# Miscut against spiral hillocks on GaN: an inverse problem

**Lecturer:** Four growth runs on Ga-polar GaN at 1050 °C, on wafers without miscut, give the hillock slopes below. The readings are made up for this exercise and rounded as data are. $P$ is the gallium partial pressure at the growing surface, and the slope is the drop of the hillock flank over a run of 1 µm.

| Run | $P$ (Pa) | Flank slope $y$ (nm/µm) |
|---|---|---|
| 1 | 1.6 | 3.8 |
| 2 | 2.0 | 7.5 |
| 3 | 2.5 | 11.7 |
| 4 | 3.2 | 15.8 |

Each slope carries an independent standard error $\sigma$ of 0.2 nm/µm, rounding included. The pressure ratios are taken as free of error. Temperature, ammonia pressure and hydrogen pressure are the same in all runs.

Each hillock sits on a c-type dislocation that emits $m=2$ half-cell steps. The model crystal has an assumed step height $h$ of 0.26 nm and an assumed volume per formula unit $V$ of 0.023 nm³. Find three things:

1. the step energy per length, $\beta$;
2. the gallium pressure $P_e$ at which the crystal neither grows nor decomposes;
3. the miscut that suppresses the hillocks at a gallium pressure of 3.0 Pa.

**Student:** That's two unknown parameters from one kind of reading. Doesn't a slope fix just one combination of them?

**Lecturer:** One slope does. The series in pressure separates them, once we know how the slope depends on the driving force. Let $\Delta\mu>0$ be the free energy released per formula unit that joins the crystal at a straight step. Take a round island of radius $r$ and height $h$. It holds $N=\pi r^2h/V$ formula units, and its free energy is

$$G=2\pi r\beta-\frac{\pi r^2h}{V}\,\Delta\mu .$$

Dividing $dG/dr$ by $dN/dr$ gives the cost of one more unit:

$$\frac{dG}{dN}=\frac{\beta V}{hr}-\Delta\mu .$$

It vanishes at the critical radius

$$r_c=\frac{\beta V}{h\,\Delta\mu}.$$

Now let the speed of a step be proportional to the driving force that is left after the cost of curvature. A step with radius of curvature $\rho$ then moves at

$$v=v_0\left(1-\frac{r_c}{\rho}\right),$$

where $v_0$ is the speed of a straight step.

**Student:** An island is a closed loop. A dislocation holds the end of a step. Why should $r_c$ govern that too?

**Lecturer:** Because the speed law is local: it contains the curvature at a point, whatever the rest of the step does. With its end pinned, the step winds into a spiral that turns at a steady rate. For one isotropic spiral that obeys this law, the Cabrera–Levine solution gives a radial spacing of $19\,r_c$ far from the core, with the factor rounded to two figures.

**Student:** And with two steps from the same core? Don't they get in each other's way?

**Lecturer:** We take $\beta$ and $v_0$ to be isotropic and equal for both steps, and let the speed depend on local curvature alone. Then a copy of the spiral, turned by half a revolution, obeys the same law and turns at the same rate. The two arms interleave. In general $m$ arms share one period of $19\,r_c$, so the spacing is $19\,r_c/m$ and the flank slope is

$$p=\frac{mh}{19\,r_c}=\frac{m h^2\,\Delta\mu}{19\,\beta V}.$$

**Student:** Suppose I insist that the dislocation emits one full-cell step of height $2h$. Would the data prove me wrong?

**Lecturer:** Not these data. Give your step an energy $\beta'$. Your slope is $(2h)^2\Delta\mu/(19\beta'V)$, and it equals mine if $\beta'=2\beta$. The slopes fix the step energy per height for a given Burgers vector, and both descriptions share that value. That the steps are half-cell steps is a premise of the problem, and the $\beta$ we infer belongs to it.

**Student:** Fine. But why should tilting the wafer remove a hillock? The dislocation is still there.

**Lecturer:** It is. The question is whether its spiral can still build a hillock. Let the miscut slope be $s$, with height rising along $x$, and let the steps of the tilted surface be straight, with the same speed $v_0$. Put the dislocation at the origin and let $r$ now be the distance from it. Far from the core, and apart from offsets that don't grow with time, the two surfaces are

$$z_{\text{plane}}=s\,(v_0t+x),\qquad z_{\text{cone}}=p\,(v_0t-r).$$

Steps of opposite sign annihilate where they meet, so at each point the surface is the higher of the two. Their difference is

$$z_{\text{plane}}-z_{\text{cone}}=(s-p)(v_0t-r)+s\,(r+x).$$

The cone reaches out to $r=v_0t$, and $x\ge -r$ everywhere. If $s>p$, neither term is negative, and the plane covers the whole cone. If $s<p$, the difference at the origin is $(s-p)v_0t<0$, so the hillock stands out more and more. The miscut slope must therefore exceed the hillock slope at the same driving force:

$$s>p=\frac{mh}{19\,r_c}.$$

**Student:** So each slope in your table is already a threshold. Where does the pressure come in?

**Lecturer:** Through the growth reaction

$$\mathrm{Ga(g)}+\mathrm{NH_3(g)}\rightarrow\mathrm{GaN(s)}+\tfrac32\,\mathrm{H_2(g)} .$$

For ideal gases at fixed temperature, ammonia pressure and hydrogen pressure, the driving force changes with gallium pressure as $k_BT\ln P$. It is zero at $P_e$, so

$$\Delta\mu=k_BT\ln\frac{P}{P_e}.$$

With $x_i=\ln(P_i/1\ \mathrm{Pa})$ and $x_0=\ln(P_e/1\ \mathrm{Pa})$, the model is a straight line:

$$y_i=b\,(x_i-x_0),\qquad b=\frac{m h^2k_BT}{19\,\beta V}.$$

From here on, $x$ means this logarithm. The gradient of the line gives $\beta$, and its zero gives $P_e$.

**Student:** Then I'd draw it through the first and last points and be done.

**Lecturer:** You'd throw away two readings. The errors are equal and independent, so we use unweighted least squares. Write $d_i=x_i-\bar x$ and $S=\sum d_i^2$. Minimising the squared residuals gives

$$b=\frac{\sum d_iy_i}{S},\qquad x_0=\bar x-\frac{\bar y}{b}.$$

The data have $\bar x$ = 0.811, $S$ = 0.265 and $\bar y$ = 9.70 nm/µm. The gradient is $b$ = 17.5 nm/µm per unit of $\ln P$, and the zero lies at $x_0$ = 0.255.

At 1323 K the thermal energy $k_BT$ is 0.114 eV. Solving the expression for $b$ gives

$$\beta=\frac{m h^2k_BT}{19\,Vb},\qquad P_e=e^{x_0}\ \mathrm{Pa}.$$

The results are $\beta$ = 2.02 eV/nm and $P_e$ = 1.29 Pa.

**Student:** A fit returns numbers even when the model is wrong. How do you know the points lie on a line?

**Lecturer:** Compare the residuals with the stated error. Their squares, summed and divided by $\sigma^2$, give 1.29. Four readings less two fitted parameters make the expected value 2 if the line holds. Our sum is below that, so these residuals give no reason to reject the line.

The flank slope $y$ is plotted against the gallium pressure $P$ on a logarithmic axis, with the four readings and the fitted line, at 1050 °C and fixed ammonia and hydrogen pressures. The readings lie close to the line. Extended below the lowest pressure of the series, it reaches zero at $P_e$ = 1.29 Pa.

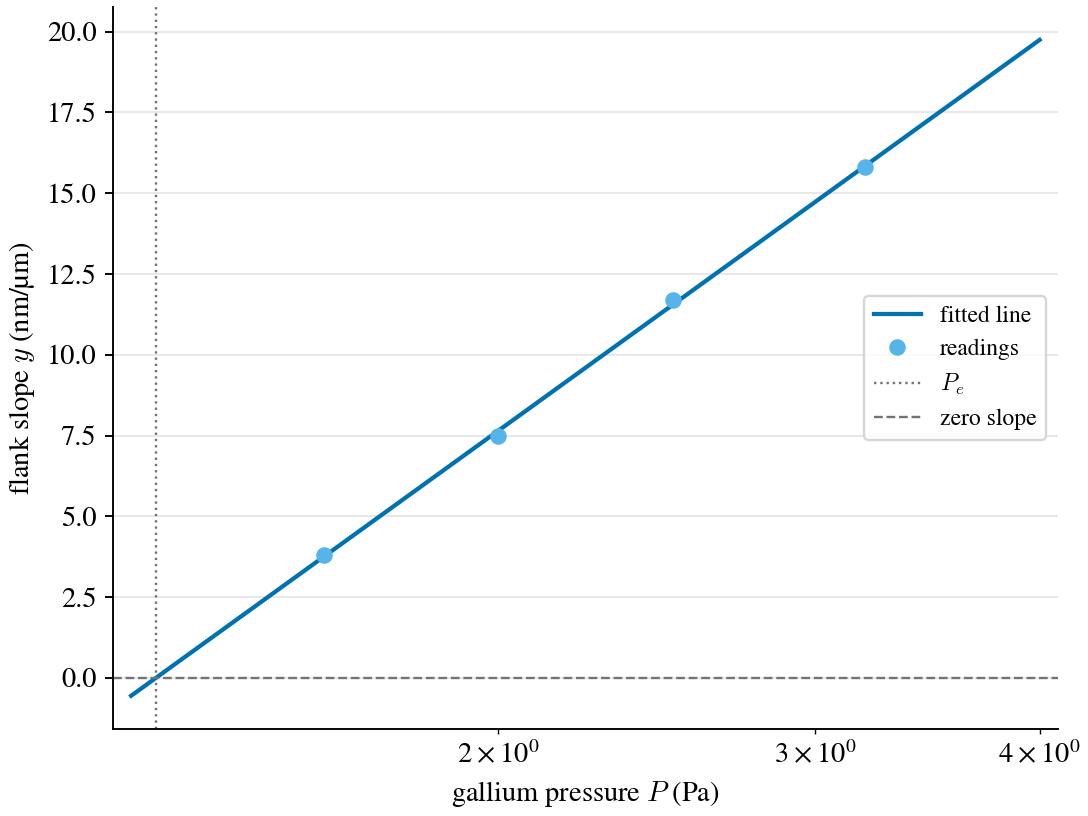

**Student:** Now the errors. I'd say 0.2 nm/µm on each slope, so the same on everything.

**Lecturer:** Let's carry them through. The gradient is a weighted sum of the readings with weights $d_i/S$, and the mean has weights $1/4$. Hence

$$\sigma_b^2=\frac{\sigma^2}{S},\qquad \sigma_{\bar y}^2=\frac{\sigma^2}{4}.$$

Their covariance is $\sigma^2\sum d_i/(4S)=0$. To first order in the errors,

$$\frac{\delta\beta}{\beta}=-\frac{\delta b}{b},\qquad \frac{\delta P_e}{P_e}=\delta x_0=-\frac{\delta\bar y}{b}+\frac{\bar y\,\delta b}{b^2}.$$

Because $\bar y$ and $b$ are uncorrelated, the variance of the zero is

$$\sigma_{x_0}^2=\frac{\sigma^2}{b^2}\left(\frac14+\frac{\bar y^2}{b^2S}\right).$$

The standard errors are 0.045 eV/nm for $\beta$ and 0.018 Pa for $P_e$.

**Student:** Good, two independent error bars.

**Lecturer:** Two error bars, but not independent ones. A positive $\delta b$ lowers $\beta$ and raises $x_0$. The correlation coefficient of $\beta$ and $P_e$ is

$$-\frac{\bar y\,\sigma_b}{b^2\,\sigma_{x_0}},$$

which is −0.907 here. That matters for the third question. With $x_*$ the logarithm of the planned pressure, the threshold is

$$s_*=b\,(x_*-x_0)=\bar y+b\,(x_*-\bar x).$$

At 3.0 Pa it is 14.7 nm/µm, a miscut angle $\arctan s_*$ of 0.844°. The second form contains the uncorrelated pair, so

$$\sigma_{s_*}^2=\sigma^2\left(\frac14+\frac{(x_*-\bar x)^2}{S}\right).$$

The standard error is 0.15 nm/µm. Had you combined the errors of $b$ and $x_0$ in quadrature as if they were independent, you'd have found 0.40 nm/µm.

**Student:** So I order wafers at exactly 0.844°?

**Lecturer:** Then, with Gaussian errors, the estimate is as likely to lie below the true threshold as above it. Add two standard errors: the slope becomes 15.0 nm/µm and the angle 0.861°. Over repeated sets of such data, a miscut chosen this way falls short with a probability of 2.3 percent.

**Student:** You've assumed $h$ and $V$, though. If they're off, isn't the miscut off as well?

**Lecturer:** Look at the second form of $s_*$ again. It contains the readings and the pressures, but neither $h$ nor $V$. They enter when the gradient is turned into a step energy. For small errors in the inputs,

$$\frac{\delta\beta}{\beta}=2\,\frac{\delta h}{h}-\frac{\delta V}{V}+\frac{\delta T}{T}.$$

A thermometer that reads 10 K too high in all runs raises the inferred $\beta$ by 0.76 percent and leaves the fitted line alone.

**Student:** And if the pressure gauge is wrong by the same factor in every run?

**Lecturer:** Then every $x_i$ shifts by the same amount. The gradient and $\beta$ stay put, and $P_e$ is multiplied by that factor. If the planned pressure is read on the same gauge, $x_*-x_0$ doesn't change, and neither does the threshold.

**Student:** One last objection. If the miscut follows from the line, what was the chemistry for?

**Lecturer:** For changing the recipe. Suppose you double the ammonia pressure at the same temperature and hydrogen pressure, and $\beta$ stays the same. At equilibrium the reaction fixes the product of gallium and ammonia pressures, so $P_e$ halves. The driving force grows by $k_BT\ln2$, and the threshold rises by $b\ln2$, which is 12.1 nm/µm. At 3.0 Pa of gallium the threshold angle becomes 1.54°, before any margin. A miscut chosen for the old recipe, even with its two standard errors, lies below this new threshold.